# Dimer fraction of a cracked group-V beam at fixed atom flux

## Statement

A group-V element X leaves a cracking zone at temperature $T$ as dimers X$_2$ and tetramers X$_4$. The reaction $\mathrm{X_4\rightleftharpoons 2X_2}$ is in equilibrium at the exit, with

$$K=\frac{p_2^2}{p_4},$$

where $p_2$ and $p_4$ are the partial pressures just inside the exit. With this convention $K$ is a pressure. Let $\Phi$ be the total number of X atoms, in either molecule, that leave per unit exit area and time, and let $m$ be the mass of one atom. The fraction of the atoms that leave as dimers is

$$x=\frac{2}{1+\sqrt{1+4S/K}},\qquad S=\Phi\sqrt{2\pi m kT}.$$

The premises are:

1. The gas inside the exit is ideal and consists of X$_2$ and X$_4$.
2. Molecules cross the exit plane with the outgoing half of a Maxwell distribution at $T$, and none return.
3. No molecule reacts after it has crossed the plane.

**Smallest model.** Let each molecule be a point mass with one non-degenerate internal level: energy $0$ for the dimer and $-D$ for the tetramer. The splitting energy $D>0$ is an assumed parameter. Two levels then fix the whole chemistry, and the dimer fraction is

$$x=\frac{2}{1+\sqrt{1+4\,(\Phi/\Phi_0)\,e^{D/kT}}},\qquad \Phi_0=\frac{2\pi m (kT)^2}{h^3}.$$

This is the general statement with $S/K=(\Phi/\Phi_0)\,e^{D/kT}$, without any approximation beyond the premises and the classical statistics of the model.

**Numbers.** Take a model antimony source with atomic mass 121.76 amu, a cracking zone at 900 K, an exit atom flux of 1.0 × 10¹⁸ cm$^{-2}$ s$^{-1}$ and an assumed $D$ of 2.5 eV. The model gives $x=$ 0.551. The same atom flux at three temperatures gives:

| $T$ (K) | $K$ (Pa) | $S$ (Pa) | $S/K$ | $x$ |
|---|---|---|---|---|
| 800 | 0.0112 | 1.18 | 105 | 0.0928 |
| 900 | 0.848 | 1.26 | 1.48 | 0.551 |
| 1000 | 27.7 | 1.32 | 0.0478 | 0.956 |

These values belong to the two-level model. They are not equilibrium data of antimony.

## Proof of the general statement

**Flux of one species.** Let species $i$ have molecular mass $m_i$, number density $n_i$ and pressure $p_i=n_ikT$. The number of molecules that cross unit area per unit time is the integral over outward velocities $v$:

$$J_i=n_i\sqrt{\frac{m_i}{2\pi kT}}\int_0^\infty v\,e^{-m_iv^2/2kT}\,dv
=\frac{p_i}{\sqrt{2\pi m_i kT}}.$$

**Flux of atoms.** A dimer has twice the atomic mass and carries two atoms. A tetramer has four times the atomic mass and carries four. Their atom fluxes are

$$2J_2=\frac{\sqrt2\,p_2}{\sqrt{2\pi mkT}},\qquad
4J_4=\frac{2\,p_4}{\sqrt{2\pi mkT}}.$$

Their sum is $\Phi$. Multiplication by $\sqrt{2\pi mkT}$ gives

$$S=\sqrt2\,p_2+2p_4 .$$

**Elimination of the pressures.** By definition $x=2J_2/\Phi=\sqrt2\,p_2/S$, so

$$p_2=\frac{xS}{\sqrt2},\qquad p_4=\frac{(1-x)S}{2}.$$

Insert both into $K=p_2^2/p_4$:

$$K=\frac{x^2S^2/2}{(1-x)S/2}=\frac{x^2S}{1-x}.$$

Hence

$$\frac{S}{K}\,x^2+x-1=0 .$$

The product of the two roots is $-K/S<0$, so one root is positive. It is

$$x=\frac{-1+\sqrt{1+4S/K}}{2S/K}=\frac{2}{1+\sqrt{1+4S/K}},$$

where the last step multiplies numerator and denominator by $1+\sqrt{1+4S/K}$. This proves the statement.

## Solution of the two-level model

The model can be solved from its levels without first introducing $K$. Let the gas inside the exit have chemical potential $\mu$ per atom, and put $z=e^{2\mu/kT}$. Chemical equilibrium gives a dimer the weight $z$ and a tetramer the weight $z^2$.

**Densities.** For a point mass $m_i$, the integral over momentum gives $(2\pi m_ikT/h^2)^{3/2}$ states per unit volume, each counted with its Boltzmann factor. Define the thermal wavelength of one atom,

$$\Lambda=\frac{h}{\sqrt{2\pi mkT}}.$$

With classical statistics the mean densities are

$$n_2=\frac{2^{3/2}z}{\Lambda^3},\qquad
n_4=\frac{8z^2e^{D/kT}}{\Lambda^3}.$$

**Fluxes.** The flux formula in terms of density is $J_i=n_i\sqrt{kT/2\pi m_i}$. Therefore

$$2J_2=\frac{4z}{\Lambda^3}\sqrt{\frac{kT}{2\pi m}},\qquad
4J_4=\frac{(4z)^2e^{D/kT}}{\Lambda^3}\sqrt{\frac{kT}{2\pi m}}.$$

The common factor is

$$\frac{1}{\Lambda^3}\sqrt{\frac{kT}{2\pi m}}=\frac{2\pi m(kT)^2}{h^3}=\Phi_0 .$$

With $u=4z$ the total atom flux becomes

$$\Phi=\Phi_0\left(u+u^2e^{D/kT}\right).$$

The first term is the dimer part, so $x=u\,\Phi_0/\Phi$. Substitution of $u=x\Phi/\Phi_0$ gives

$$1=x+\frac{\Phi}{\Phi_0}e^{D/kT}x^2,$$

whose positive root is the model result stated above.

**Classical statistics.** The condition is that the phase-space occupations $z$ of the dimers and $z^2e^{D/kT}$ of the tetramers be far below 1. At 900 K they are 2.04 × 10⁻¹⁵ and 4.16 × 10⁻¹⁶, which meets the condition.

## Comparison with the general statement

The equilibrium constant of the model follows from its densities:

$$K=kT\,\frac{n_2^2}{n_4}=\frac{kT}{\Lambda^3}\,e^{-D/kT}.$$

The weight $z$ cancels, as it must for a constant that depends on temperature alone. Since $\sqrt{2\pi mkT}=h/\Lambda$,

$$\frac{S}{K}=\frac{\Phi h\Lambda^2}{kT}\,e^{D/kT}
=\frac{\Phi h^3}{2\pi m(kT)^2}\,e^{D/kT}
=\frac{\Phi}{\Phi_0}\,e^{D/kT}.$$

The two expressions for $x$ are thus identical at every $T$, $\Phi$ and $D$ within the premises. Additional internal levels of the molecules would alter $K(T)$, but not the dependence of $x$ on $S/K$, because the general proof uses no property of those levels.

The numbers at 900 K close the circle. The partial pressures are $p_2=$ 0.489 Pa and $p_4=$ 0.282 Pa. Their quotient $p_2^2/p_4$ is 0.848 Pa, equal to the $K$ computed from the two levels.

## Consequences

**Beam and gas differ in composition.** The fraction of atoms bound in dimers inside the exit is

$$w=\frac{2p_2}{2p_2+4p_4}=\frac{x}{x+\sqrt2\,(1-x)}.$$

For $0<x<1$ this is smaller than $x$, because the lighter dimers cross the plane faster. In the model at 900 K, $w=$ 0.464 while $x=$ 0.551.

**Limits.** For $S/K\to0$ the beam becomes purely dimeric, with $1-x\to S/K$. For $S/K\to\infty$ the dimer fraction tends to $\sqrt{K/S}$. The two fractions are equal, $x=1/2$, when $S$ is twice $K$.

**Change of flux.** Write the quadratic as $x^2S/K=1-x$ and differentiate its logarithm at fixed $T$:

$$\left(\frac{\partial\ln x}{\partial\ln\Phi}\right)_T=-\frac{1-x}{2-x}.$$

A larger atom flux through the same exit therefore lowers the dimer fraction. At the model's operating point the exponent is −0.310.

**Change of temperature.** In the two-level model $S/K$ varies as $T^{-2}e^{D/kT}$ at fixed $\Phi$. The same differentiation gives

$$\left(\frac{\partial\ln x}{\partial\ln T}\right)_\Phi=\frac{1-x}{2-x}\left(2+\frac{D}{kT}\right).$$

This is positive, so heating at fixed atom flux raises $x$. At 900 K the exponent is 10.6.

The rise from a mostly tetrameric to a mostly dimeric beam shifts to higher temperature as the atom flux grows. The curves show $x$ against $T$ in the two-level model for $\Phi=$ 1.0 × 10¹⁷, 1.0 × 10¹⁸ and 1.0 × 10¹⁹ cm$^{-2}$ s$^{-1}$, with $D=$ 2.5 eV and an atomic mass of 121.76 amu held fixed.

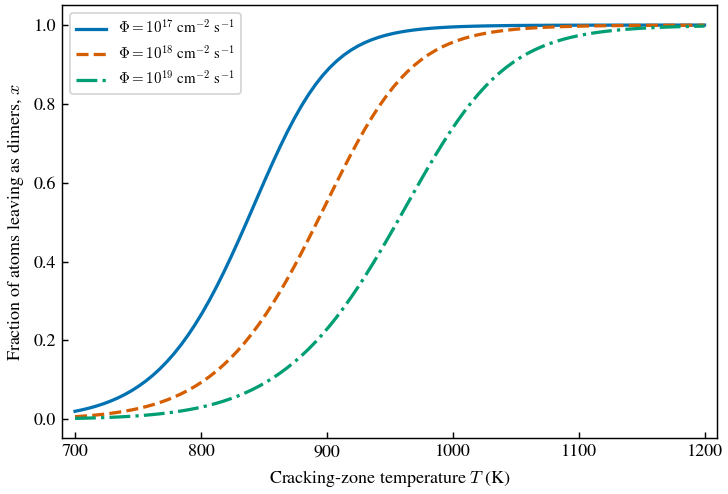

**Temperature for a required fraction.** To reach a chosen $x$, set $y=(1-x)/x^2$ and solve $(\Phi/\Phi_0)e^{D/kT}=y$. With $s=D/2kT$ this condition reads

$$s\,e^{s}=\frac D2\sqrt{\frac{2\pi m\,y}{h^3\Phi}}.$$

The solution uses the principal branch $W$ of the Lambert function, defined by $W(a)e^{W(a)}=a$:

$$T=\frac{D}{2k\,W\!\left(\dfrac D2\sqrt{\dfrac{2\pi m\,y}{h^3\Phi}}\right)}.$$

For a required fraction of 0.95 at the same atom flux, the model cracking zone must be at 995 K.

**Dependence on the assumed energy.** With $D$ raised to an assumed 2.6 eV, and all else unchanged at 900 K, the model gives $x=$ 0.348. The numerical dimer fraction thus rests on the value chosen for $D$, whereas the relation between $x$ and $S/K$ does not.